MOVING-BOUNDARY CORRECTION TO THE PARABOLIC CONSTANT

Result

An oxide layer grows on initially bare silicon by inward diffusion of one oxidant species. The oxidant has the fixed concentration C* just inside the outer surface of the oxide and reacts instantaneously at the oxide–silicon interface. Let D be its diffusivity in the oxide, N₁ the number of oxidant molecules consumed per unit volume of oxide formed, and

ε = C*/N₁.

The oxide thickness x then obeys

x = 2q√(Dt),  x² = Bt,  B = 4Dq²,  (1)

where q is the one positive root of

√π q exp(q²) erf(q) = ε.  (2)

For small ε,

B = 2Dε [1 − ε/3 + 7ε²/45 + O(ε³)].  (3)

The leading factor B₀ = 2Dε is the quasi-steady parabolic constant. The bracket is the correction for the motion of the interface during diffusion. For every ε > 0 it satisfies

1/(1 + ε/3) < B/B₀ < 1,  (4)

0 < B/B₀ − (1 − ε/3) < 2ε²/9.  (5)

Premises and conventions

(a) The geometry is planar. The oxide is uniform, its density is constant, and it moves as a rigid slab.

(b) The coordinate z is fixed to the oxide, with z = 0 at its outer surface and z = x(t) at the interface with silicon. Fluxes are positive towards the silicon.

(c) The dissolved oxidant has concentration C(z,t), counted in molecules per unit volume. It diffuses by Fick's law, with D independent of position, time and concentration. It does not react inside the oxide.

(d) C(0,t) = C* for t > 0. The instantaneous interface reaction is expressed by C(x,t) = 0.

(e) Gaseous reaction products leave without affecting the transport of the oxidant.

(f) x(0) = 0, and the solution sought is self-similar: C depends on z and t through z/√t alone.

The error function is erf(u) = (2/√π) ∫₀ᵘ exp(−v²) dv. A prime on x denotes a time derivative, and a prime on a function of one variable denotes its derivative with respect to that variable.

Proof

Step 1. Velocity of the interface relative to the oxide

Suppose that one volume of silicon becomes ν volumes of oxide, and that the interface advances into the silicon at speed v. The thickness grows at x′ = νv. Of this growth, the part v takes the place of consumed silicon. The remaining part (ν − 1)v displaces the existing oxide outwards. The interface therefore moves relative to the oxide at

v + (ν − 1)v = νv = x′.

In the coordinate z the oxide is at rest and the interface moves at x′. The diffusion equation consequently has no convective term, and ν does not enter the problem separately:

∂C/∂t = D ∂²C/∂z²,  0 < z < x(t).  (6)

Step 2. Balance at the interface

The diffusive flux reaching the interface is −D ∂C/∂z at z = x. Relative to the moving interface, the oxidant flux is this value minus C(x,t)x′. The second term vanishes because C(x,t) = 0. The reaction consumes N₁x′ molecules per unit area and time, so

−D (∂C/∂z) at z = x equals N₁x′.  (7)

Step 3. The quasi-steady reference

If the time derivative in (6) is set to zero, the profile is C = C*(1 − z/x), and its flux is DC*/x. Equation (7) becomes DC*/x = N₁x′, or xx′ = Dε. Integration from x(0) = 0 gives x² = 2Dεt. This defines B₀ = 2Dε.

Step 4. The self-similar profile

Keep the time derivative and write

C = C* c(η),  η = z/[2√(Dt)].

The chain rule gives

∂C/∂t = −C* η c′(η)/(2t),
D ∂²C/∂z² = C* c″(η)/(4t).

Equation (6) thus reduces to

c″ + 2ηc′ = 0.

Its first integral is c′ = −a exp(−η²), with a constant a. A second integration with c(0) = 1 gives

c(η) = 1 − (a√π/2) erf(η).

Since a is positive for a profile that falls from 1 to 0, c is strictly decreasing and reaches zero at one value of η at most. Call this value q. The condition C(x,t) = 0 then requires x/[2√(Dt)] = q at all times, which is x = 2q√(Dt). It also fixes a√π/2 = 1/erf(q). Hence

C(z,t) = C* {1 − erf[z/(2√(Dt))]/erf(q)}.  (8)

Step 5. The equation for q

Differentiation of (8) at the interface gives

−D ∂C/∂z = C* √[D/(πt)] exp(−q²)/erf(q).

The growth rate is x′ = q√(D/t). Insertion of both into (7) yields

C* √[D/(πt)] exp(−q²)/erf(q) = N₁ q√(D/t).

The factor √(D/t) cancels. Multiplication by √π exp(q²) erf(q)/N₁ gives (2). Squaring x = 2q√(Dt) gives x² = 4Dq²t, which proves (1).

The left side of (2) is a product of positive, increasing functions of q for q > 0. It is continuous, vanishes at q = 0 and grows without bound. Equation (2) therefore has one positive root for each ε > 0.

Step 6. Power series of the root equation

Define

g(q) = exp(q²) ∫₀^q exp(−v²) dv.

By the definition of the error function, the left side of (2) equals 2qg(q). Differentiation gives

g′ = 1 + 2qg,  g(0) = 0.

Insert the odd power series g = Σ cₙ q²ⁿ⁺¹, with n = 0, 1, 2, … . Comparison of equal powers gives c₀ = 1 and (2n + 1)cₙ = 2cₙ₋₁ for n ≥ 1. Hence

cₙ = 2ⁿ/(2n + 1)!!,

where (2n + 1)!! = 1·3·5·…·(2n + 1). The ratio cₙ/cₙ₋₁ tends to zero, so the series converges for every q. It solves the linear differential equation with the stated initial value, and that solution is unique.

With the abbreviation

s = 2q²,

equation (2) becomes

ε = Σ sⁿ⁺¹/(2n + 1)!! = s + s²/3 + s³/15 + … .  (9)

The parabolic constant is B = 4Dq² = 2Ds, so that

B/B₀ = s/ε.  (10)

Step 7. Inversion for small ε

The series (9) has the nonzero first coefficient 1. By the inverse function theorem for analytic functions, s is an analytic function of ε near zero. Write

s = ε + αε² + βε³ + O(ε⁴).

Then s² = ε² + 2αε³ + O(ε⁴) and s³ = ε³ + O(ε⁴). Substitution in (9) and comparison of powers give

ε²: α + 1/3 = 0, so α = −1/3;
ε³: β + 2α/3 + 1/15 = 0, so β = 2/9 − 1/15 = 7/45.

Division of s by ε and use of (10) prove (3).

Step 8. A depth-weighted balance

The coefficient 1/3 also follows from an integral of the diffusion equation. Let

M(t) = ∫₀ˣ z C(z,t) dz.

When M is differentiated, the moving upper limit contributes xC(x,t)x′ = 0. Equation (6) and integration by parts give

M′ = D ∫₀ˣ z (∂²C/∂z²) dz
= Dx (∂C/∂z) at z = x, minus D[C(x,t) − C(0,t)]
= −N₁xx′ + DC*.

The last line uses (7) and premise (d). Since 0 ≤ C ≤ C*, M is at most C*x²/2 and vanishes at t = 0. Integration over time therefore gives

N₁x²/2 + M = DC*t.  (11)

Introduce ξ = z/x and the number

m = ∫₀¹ ξ {1 − erf(qξ)/erf(q)} dξ,

for which M = C*x²m. Substitution of x² = Bt in (11) and division by N₁t give B/2 + εmB = Dε, or

B = 2Dε/(1 + 2mε).  (12)

The term containing m comes from the dissolved oxidant, weighted by its depth. For the linear profile 1 − ξ the integral is 1/2 − 1/3 = 1/6. The denominator is then 1 + ε/3, whose reciprocal reproduces the first-order correction in (3).

Step 9. Bounds for every ε

The second derivative of erf(u) is −(4u/√π) exp(−u²), which is negative for u > 0. The error function is therefore strictly concave there, and erf(qξ) > ξ erf(q) for 0 < ξ < 1. The profile in the definition of m is positive and lies below 1 − ξ. It follows that

0 < m < 1/6.

Used in (12), this proves (4).

For (5), the lower bound follows from (4) and the inequality 1/(1 + ε/3) > 1 − ε/3. For the upper bound, all terms of (9) are positive, so ε > s + s²/3. This gives

s < ε − s²/3.

By (4) and (10), s > ε/(1 + ε/3), and therefore

s/ε < 1 − (ε/3)/(1 + ε/3)².

With y = ε/3, the product (1 − 2y)(1 + y)² equals 1 − 3y² − 2y³ and is less than 1. Thus 1/(1 + y)² > 1 − 2y, and

s/ε < 1 − (ε/3)(1 − 2ε/3) = 1 − ε/3 + 2ε²/9.

Together with (10), this proves (5).

The ratio B/B₀ from the root of (2) is compared with its quasi-steady value 1, the first- and second-order forms of (3) and the lower bound in (4), all plotted against ε, the only parameter on which the ratio depends. As ε grows, the root curve falls increasingly below the quasi-steady value, while the first-order form drops too low and the second-order form stays too high. At ε = 1 the lower bound is closer to the root curve than either truncated series.

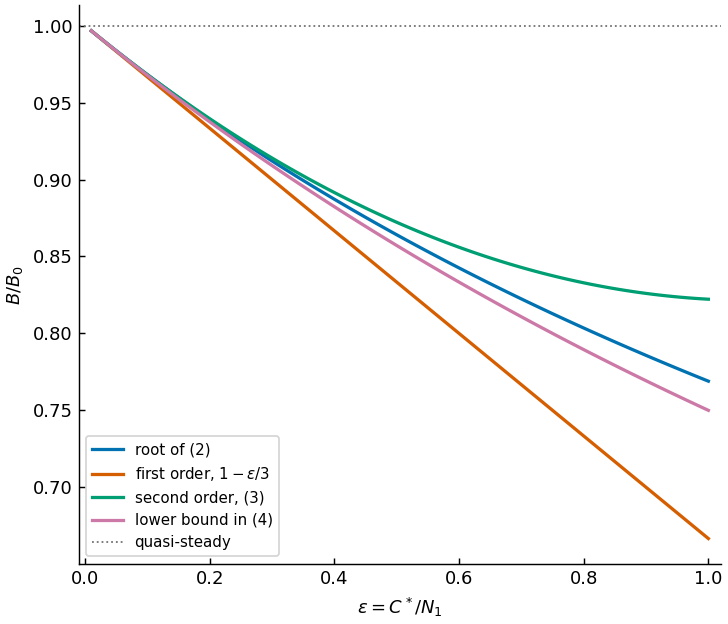

Consequences

Entering and reacting fluxes. The derivative of (8) is proportional to exp[−z²/(4Dt)]. The flux entering at z = 0 is therefore exp(q²) times the flux consumed at the interface. The difference increases the amount of oxidant dissolved in the growing layer. Since q² = s/2, the ratio of the two fluxes is 1 + ε/2 + O(ε²).

Diffusivity obtained from a parabolic constant. For given B and ε, equation (12) gives

D = [B/(2ε)](1 + 2mε).

The quasi-steady formula D = B/(2ε) gives too small a diffusivity. The required factor 1 + 2mε lies between 1 and 1 + ε/3.

Pressure dependence. Assume Henry's law C* = Kp, where p is the oxidant pressure and K the solubility coefficient, and let K, D and N₁ be independent of p. Then ε is proportional to p. Logarithmic differentiation of ε = 2qg, with g′ = 1 + 2qg, gives

d ln ε/d ln q = 1 + qg′/g = 1 + 2q² + 2q²/ε = 1 + s + s/ε.

Because B is proportional to q²,

d ln B/d ln p = 2/(1 + s + s/ε).  (13)

By (4), s > ε/(1 + ε/3) > ε/(1 + ε), so s + s/ε > 1. The exponent in (13) is less than 1: B rises less than proportionally with pressure. For small ε the exponent is 1 − ε/3 + O(ε²), by differentiation of the logarithm of (3).

Numerical illustration: steam oxidation at high pressure

Consider a model oxide on silicon in steam at 25 atm and 900 °C, grown for 3600 s from a bare surface. The premises above, including the instantaneous interface reaction, are retained. The reaction is

Si + 2H₂O → SiO₂ + 2H₂.

Two water molecules are consumed per SiO₂ formula unit. The following parameters are assumed for the model at this temperature:

SiO₂ formula units per volume: 2.2 × 10²² cm⁻³ (assumed)
Solubility coefficient K of water: 3 × 10¹⁹ cm⁻³ atm⁻¹ (assumed)
Diffusivity D of water: 4 × 10⁻¹⁰ cm² s⁻¹ (assumed)

Henry's law is assumed up to the stated pressure. Hence

N₁ = 2 × (formula units per volume) = 4.40 × 10²² cm⁻³,
C* = Kp = 7.50 × 10²⁰ cm⁻³,
ε = C*/N₁ = 0.01705.

The numerical root of (2) is q = 0.092058. The parabolic constants, printed with enough figures to show their difference, are

quasi-steady, 2Dε: 1363.64 nm² s⁻¹,
first order, 2Dε(1 − ε/3): 1355.89 nm² s⁻¹,
from the root, 4Dq²: 1355.95 nm² s⁻¹.

The moving boundary lowers the parabolic constant by 0.564 % relative to its quasi-steady value. The thickness after the stated time is

x = √(Bt) = 2209.4 nm,

compared with 2215.6 nm from the quasi-steady constant. The difference is 6.25 nm.

For the same assumed K, D and N₁ at 1 atm, the root equation gives B = 54.533 nm² s⁻¹. Raising the pressure to 25 atm multiplies B by 24.86, which is less than the pressure ratio 25.00. The local pressure exponent (13) at the higher pressure is 0.9944. These values are results of the model with its assumed parameters.